Gaussian mode shift and loss at a straight-to-bend joint

1. Statement

A waveguide has the relative permittivity ε(x) = n²(1 − x²/b²) across its width. Here n is the index on the axis, and the length b sets the strength of guiding: a larger b means a flatter profile. The vacuum wavelength is λ, with k₀ = 2π/λ and k = nk₀. The guide is bent to a radius R, measured to its axis, and x is counted from the axis outward, away from the centre of curvature.

Spot radius. The fundamental mode of the straight guide has the field exp(−x²/w²), so that w is the radius at which the field has fallen to 1/e of its peak, and

w² = 2b/k.  (1)

Shift. In the bend the fundamental mode keeps this shape and width, and its centre moves outward by

x₀ = b²/R = n²k₀²w⁴/(4R).  (2)

Joint. Where two such modes meet with their centres a distance d apart, the fraction T of the power that stays in the fundamental mode, and the loss Λ = −10 log₁₀ T in decibels, are

T = exp(−d²/w²),  Λ = (10/ln 10) d²/w².  (3)

At an unshifted straight-to-bend joint the two guide axes meet, so that d = x₀ and T = exp(−η), with

η = x₀²/w² = n⁴k₀⁴w⁶/(16R²) = kb³/(2R²).  (4)

The lost fraction is 1 − T = η − η²/2 + …, so at fixed index and wavelength a small loss scales as w⁶/R².

Two joints. An arc of length L between two straight guides, with both joints unshifted, returns to the fundamental mode the power fraction

T₂ = exp[−4η sin²(L/(2b))].  (5)

Premises. The guide is lossless and thick, meaning that permittivity and field are taken as uniform perpendicular to the plane of the bend; the electric field points in that perpendicular direction. The parabola is continued to all x. The bend is gentle: w and x₀ are much smaller than R, x₀ is of order w or less, and the curvature enters the wave equation to first order. Propagation is paraxial: the equation is kept to leading order in 1/(kw)², and the field envelope passes a joint unchanged and without reflection. Loss means power transferred from the fundamental mode to higher modes.

2. The reference guide and the question

Take a model of a thick nitride guide with an assumed axial index n = 2.0, assumed independent of wavelength. At λ = 1.55 µm its spot radius is w = 0.6 µm, and a straight section joins a bend of radius R = 100 µm without offset. All numbers below belong to this model.

The wavenumber is k = 8.11 µm⁻¹, and (1) gives b = 1.46 µm. By (2) the mode moves outward by x₀ = 21.3 nm, which is 3.55 % of the spot radius. By (4), η = 0.00126, and the reference loss is Λ₀ = 0.00547 dB.

In which direction, and by how much, does the loss respond to each of the following changes, made one at a time?

A. The bend radius is halved.
B. The profile is flattened until the spot radius is 10 % larger.
C. The wavelength is lowered to 1.31 µm in the same guide.
D. The wavelength is lowered to 1.31 µm, and the profile is redesigned to keep the spot radius.
E. Heating, modelled as a uniform addition to ε(x), raises the axial index by an assumed 0.1 %.
F. The straight guide is displaced sideways by 10 nm, outward or inward.
G. The straight guide is replaced by a bend of the same radius and opposite sense.
H. The bend ends after a length L in a second straight guide.

3. Answers by reasoning

The loss compares two lengths. The shift x₀ = b²/R marks the balance between the bend, which draws the field outward, and the profile, which draws it back to the axis; it contains no wavelength. The width w marks the balance between the profile and diffraction. For small changes, the logarithmic derivatives of the two forms of (4) are

Δη/η ≈ 4Δn/n − 4Δλ/λ + 6Δw/w − 2ΔR/R,  (6a)

Δη/η ≈ Δn/n − Δλ/λ + 3Δb/b − 2ΔR/R.  (6b)

The first form serves when the spot radius is prescribed, the second when the profile is prescribed. Since Λ is proportional to η, both apply to the loss in decibels too.

A. Tighter bend. The outward pull doubles while the profile stays the same. The shift doubles at constant width, and the loss, being quadratic in the shift, rises by a factor of 4.

B. Wider spot. A wider mode tolerates a given shift better, by a factor w⁻² in the loss. It is, however, held by a flatter profile, with b proportional to w², so the shift grows as w⁴ and its square as w⁸. The second effect prevails, and the loss rises as w⁶. The linear estimate (6a) is an increase of 60 %, and the full power law gives the larger increase of 77.2 %.

C. Shorter wavelength, same guide. With n and b fixed, the shift stays where it was. The spot shrinks as √λ, so the same shift is a larger part of it. The loss rises as 1/λ, by the factor 1.18. A smaller spot thus goes with a larger loss here: in (4) the gain of k₀⁴ as λ⁻⁴ outweighs the fall of w⁶ as λ³.

D. Shorter wavelength, same spot. Keeping w at a larger k requires a flatter profile, with b proportional to 1/λ. The shift then grows as λ⁻² at constant width. The loss rises as λ⁻⁴, by the factor 1.96, which is more than in case C.

E. Heating. Write ε(x) = n² − (n/b)²x². A uniform addition raises n² and leaves n/b unchanged, so w² = 2b/(nk₀) is unchanged too. The length b grows in proportion to n, the shift as n², and the loss as n⁴. By (6a) the loss rises by about 0.4 %.

F. Offset. Let the axis of the straight guide lie at x = a, with a positive outward. Then d = x₀ − a, and the loss is multiplied by (1 − a/x₀)². It falls for 0 < a < 2x₀, vanishes at a = x₀, and rises for an inward offset. The given displacement is a little less than half of x₀, so the outward move leaves somewhat more than a quarter of the loss, and the inward move somewhat more than doubles it.

G. Reversed curvature. The two modes are displaced to opposite sides of the common axis, so d = 2x₀. The loss rises by a factor of 4, which is twice the sum of the losses of two isolated straight-to-bend joints.

H. Second joint. To first order in x₀/w, each joint sends an amplitude of magnitude x₀/w into the first higher mode. The two amplitudes have opposite signs, because the mode centre steps outward at the entrance and inward at the exit. Along the arc the two modes slip in phase by L/b, as section 5 shows. The amplitudes therefore add at L = πb, giving 4 times the loss of one joint, and cancel at L = 2πb.

4. Answers by calculation

For each of the cases A to G the changed inputs are put into (1) and (2), and the resulting w and d into (3).

Case | w (µm) | d (nm) | Λ (dB) | Λ/Λ₀
Reference | 0.600 | 21.3 | 0.00547 | 1
A, half the radius | 0.600 | 42.6 | 0.0219 | 4
B, wider spot | 0.660 | 31.2 | 0.00969 | 1.77
C, shorter λ, same guide | 0.552 | 21.3 | 0.00647 | 1.18
D, shorter λ, same spot | 0.600 | 29.8 | 0.0107 | 1.96
E, heating | 0.600 | 21.3 | 0.00549 | 1.004
F, outward offset | 0.600 | 11.3 | 0.00154 | 0.281
F, inward offset | 0.600 | 31.3 | 0.0118 | 2.16
G, reversed curvature | 0.600 | 42.6 | 0.0219 | 4

Each ratio has the sign and size predicted in section 3.

For case H, equation (5) gives a greatest loss of 0.0219 dB at L = πb = 4.58 µm and zero loss at L = 2πb = 9.17 µm. Since sin² averages to 1/2, the loss in decibels averaged over one period of L is 2Λ₀ = 0.0109 dB, the sum for two isolated joints.

The changes can also be set against each other. By (4), the loss at fixed n and λ stays constant if R grows as w³. The wider spot of case B therefore returns to the reference loss at R = 133 µm.

How much bend radius does a wider spot cost? The plot shows the loss (4) of an unshifted joint against w at n = 2.0 and λ = 1.55 µm for three radii: each curve rises as w⁶, and halving R from 100 µm to 50 µm raises the loss by a factor of 4 at every w. The curve for R = 100 µm crosses Λ₀ at w = 0.6 µm and the curve for R = 133 µm at w = 0.66 µm, so a spot 10 % wider needs a radius 33 % larger for the same loss.

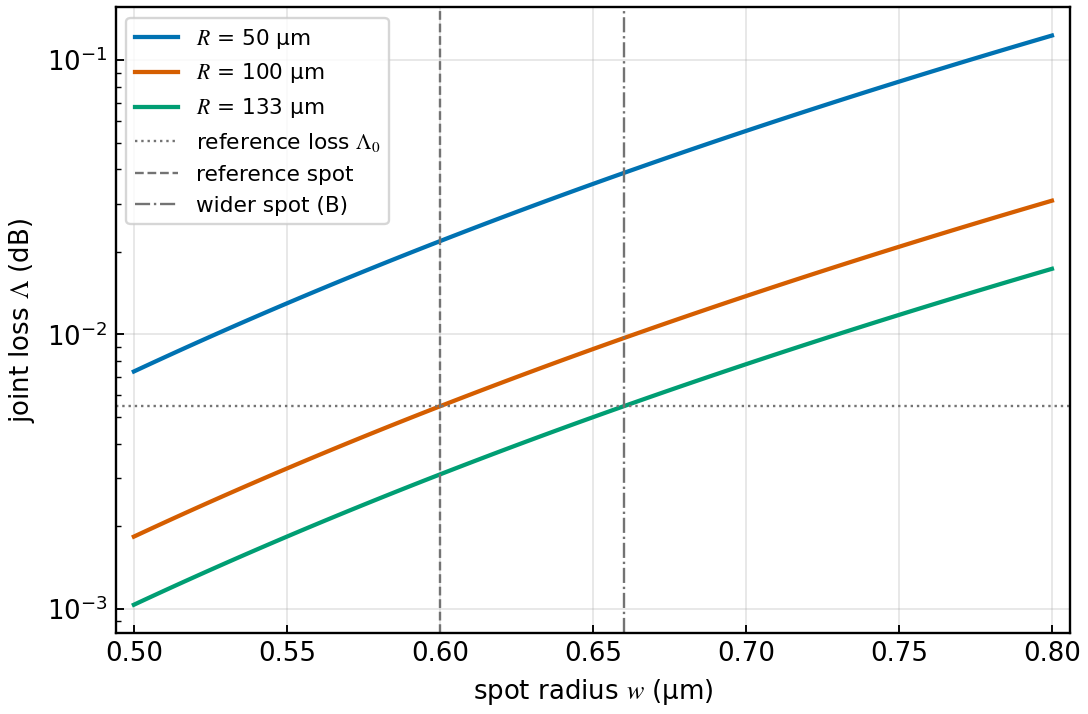

5. Proof

Wave equation in the bend. Let r = R + x be the distance from the centre of curvature and s the arc length along the axis. With time dependence exp(−iωt), the field E obeys the Helmholtz equation in polar coordinates,

∂²E/∂x² + (1/r) ∂E/∂x + (R/r)² ∂²E/∂s² + k²(1 − x²/b²)E = 0.  (7)

Put E = A(x, s) exp(iks), so that the third term becomes (R/r)²(∂²A/∂s² + 2ik ∂A/∂s − k²A) exp(iks). To first order in the curvature, (R/r)² = 1 − 2x/R. The two terms in k²A without x cancel, and the bend leaves the term 2k²xA/R.

For the low modes, and with x₀ of order w or less, the envelope varies over a length of order w in x and, as the solution (9) below confirms, over a length of order b = kw²/2 or more in s. Hence ∂²A/∂s² is of relative order 1/(kw)² beside 2ik ∂A/∂s. The term (1/r) ∂A/∂x and the curvature correction to 2ik ∂A/∂s are of the same relative order beside 2k²xA/R. The paraxial premise removes these three terms and leaves

2ik ∂A/∂s + ∂²A/∂x² − (k²x²/b²)A + (2k²x/R)A = 0.  (8)

This equation conserves ∫|A|² dx, which measures the power. The straight guide is the case 1/R = 0, and reversing the bend reverses the sign of the last term.

Modes. Completing the square gives

−k²x²/b² + 2k²x/R = −(k²/b²)(x − b²/R)² + k²b²/R².

The bend thus moves the parabola to x₀ = b²/R and adds a constant. With y = x − x₀ and A = u(y) exp(iδs), equation (8) becomes

u″ − (k²y²/b²)u = (2kδ − k²b²/R²)u.

With w² = 2b/k and ξ = √2 y/w, this is the equation of the Hermite functions. Its normalised bound solutions, for m = 0, 1, 2, …, are

uₘ = [2/(πw²)]^(1/4) (2ᵐ m!)^(−1/2) Hₘ(ξ) exp(−y²/w²),

δₘ = −(m + 1/2)/b + kb²/(2R²),  (9)

where Hₘ is the Hermite polynomial with H₀ = 1 and H₁ = 2ξ. The mode m = 0 is a Gaussian whose width does not depend on R, which proves (1). Substituting b = kw²/2 into x₀ = b²/R proves (2). By (9), neighbouring modes slip in phase by L/b over a length L.

Joint. Measure y from the centre of the outgoing mode, and let the incoming mode be centred at y = −d. With t = −d/(√2 w), the incoming field factorises as

exp[−(y + d)²/w²] = exp[−d²/(2w²)] exp(−y²/w²) exp(2ξt − t²).

The generating function exp(2ξt − t²) = Σ Hₘ(ξ)tᵐ/m! turns the right side into a sum over the outgoing modes. For unit incoming power their amplitudes are

cₘ = exp[−d²/(2w²)] (−d/w)ᵐ/√(m!).  (10)

The power left in the fundamental mode is c₀² = exp(−d²/w²), which proves (3), and d = x₀ gives (4). At the unshifted joint the powers cₘ² = exp(−η)ηᵐ/m! sum to 1, so all the power missing from the fundamental mode is found in higher modes. In the reference guide the mode m = 1 takes 99.94 % of it.

Arc. Over the length L each mode gains the phase δₘL. At the exit its overlap with the fundamental mode of the straight guide is the same real number cₘ as at the entrance. The transmitted amplitude is therefore Σ cₘ² exp(iδₘL). Apart from a phase common to all modes, this equals

exp(−η) Σ [η exp(−iL/b)]ᵐ/m! = exp[−η + η exp(−iL/b)].

Its squared modulus is exp[−2η(1 − cos(L/b))], which is (5).

6. Effect of the paraxial premise on the shift

Equation (7) can be solved to first order in 1/R with the three paraxially small terms retained. Putting E = ψ(x) exp(iβs) and using k²/b² = 4/w⁴ gives

ψ″ + ψ′/R + (k² − β² − 4x²/w⁴ + 2β²x/R)ψ = 0.

Insert ψ = exp[−(x − x₁)²/w²], with x₁ of order 1/R, and keep the first order. The terms in x² cancel. The terms without x give β² = k² − 2/w², and the terms linear in x give 8x₁/w⁴ = 2(β² − 1/w²)/R. The peak of the field therefore lies at

x₁ = x₀[1 − 3/(kw)²].  (11)

The paraxial shift x₀, on which the figures of sections 2 to 4 rest, is the leading term of x₁ for large kw. The reference guide has kw = 4.86, so that x₁ = 18.6 nm, smaller than x₀ by 12.7 %.